A semiconductor superlattice of the GaAs/AlGaAs type is held at 15 kV/cm. In a model with one cosine-shaped miniband, one relaxation time $\tau = 0.20$ ps and a uniform field, the scaled dc current is $J(x) = x/(1+x^2)$, where $x$ is the Bloch frequency times $\tau$. The bias sits at $x = b = 3.19$. Add a weak ac field of angular frequency $\omega$ and write $w = \omega\tau$. The real part of the ac conductivity, in units of the low-field dc conductivity $\sigma_0$, is then

$$\frac{\mathrm{Re}\,\sigma}{\sigma_0} = \frac{J(b+w) - J(b-w)}{2w}.$$

This is the slope of a chord drawn across the dc curve. The chord's width is set by the frequency of the ac field, not by its strength.

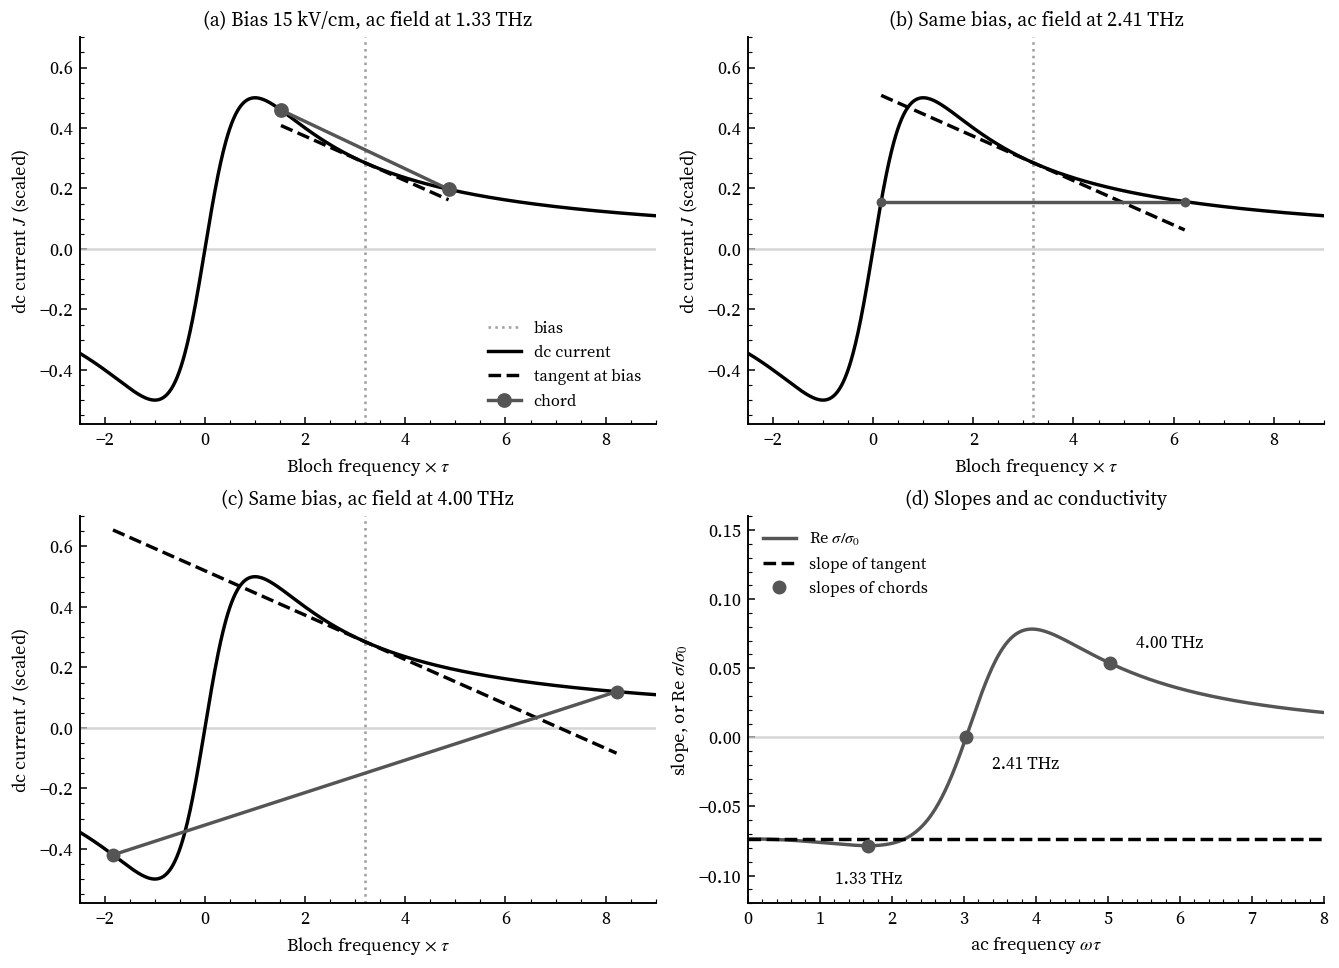

**Problem.** Using the data sheet:

1. Decide whether the electrons absorb or amplify at 1.33 THz, and whether the effect is stronger than the dc slope suggests.
2. Explain what fixes the frequency at which amplification ends.
3. Find the sign and size of the response at 4.00 THz, and decide what happens at the Bloch frequency itself.

**Solution 1.** In panel (a) the right end of the chord is lower than the left, so $\mathrm{Re}\,\sigma < 0$: the electrons give power to the ac field.

To compare with the dc slope, look at the gaps between the chord's ends and the dashed tangent. Both ends lie above it, by about 0.05 on the left and 0.035 on the right. The larger gap on the left makes the chord steeper. With $2w = 2 \times 2\pi \times 1.33 \times 0.20 = 3.34$, the difference in slope is

$$\frac{0.035 - 0.05}{3.34} \approx -0.0045.$$

That is the small drop from the dashed line to the 1.33 THz dot in panel (d). The ac response is more negative than the dc slope because the dc curve bends more strongly on the side towards its peak.

This advantage has a limit. Find where the solid curve in (d) climbs back through the dashed line, and divide that $\omega\tau$ by $2\pi\tau = 1.257$ ps. Your answer, in THz, should fall between the first two marked frequencies.

The gain does require the field to stay uniform. The same falling dc curve makes small ripples of charge grow, and in a real stack they can destroy that uniformity.

**Solution 2.** Amplification ends when the chord is level, as in panel (b). Its left end has passed over the peak and come down the rising side to the same current as the right end.

Read the horizontal positions of the two dots and multiply them. Within reading error the product is 1. The reason is a symmetry of the dc curve: replacing $x$ by $1/x$ leaves $x/(1+x^2)$ unchanged, so equal currents occur at reciprocal positions. Therefore

$$(b-w)(b+w) = 1 \quad\Rightarrow\quad w = \sqrt{b^2-1} = \sqrt{3.19^2-1} = 3.03,$$

and the frequency is $3.03/(1.257\ \text{ps}) = 2.41$ THz. The algebraic cutoff condition is thus a statement about two points at equal height.

**Solution 3.** At 4.00 THz, $w = 2\pi \times 4.00 \times 0.20 = 5.03$. This exceeds $b$, so the left end in panel (c) lies at negative $x$, where the dc current is reversed. The end heights are about $-0.42$ and $0.12$, giving

$$\frac{\mathrm{Re}\,\sigma}{\sigma_0} \approx \frac{0.12-(-0.42)}{2\times 5.03} = 0.054.$$

The electrons absorb, although the tangent at the bias still slopes downwards.

For the Bloch frequency, set $w = b$. The left end then sits exactly at the origin, where $J = 0$, while the right end, at $2b$, still carries a positive current. The chord rises, so the electrons absorb here too. Since $b/(2\pi\tau) = 3.19/(1.257\ \text{ps}) = 2.54$ THz, amplification has already stopped a little below the Bloch frequency: the chord becomes level just before its left end reaches the origin.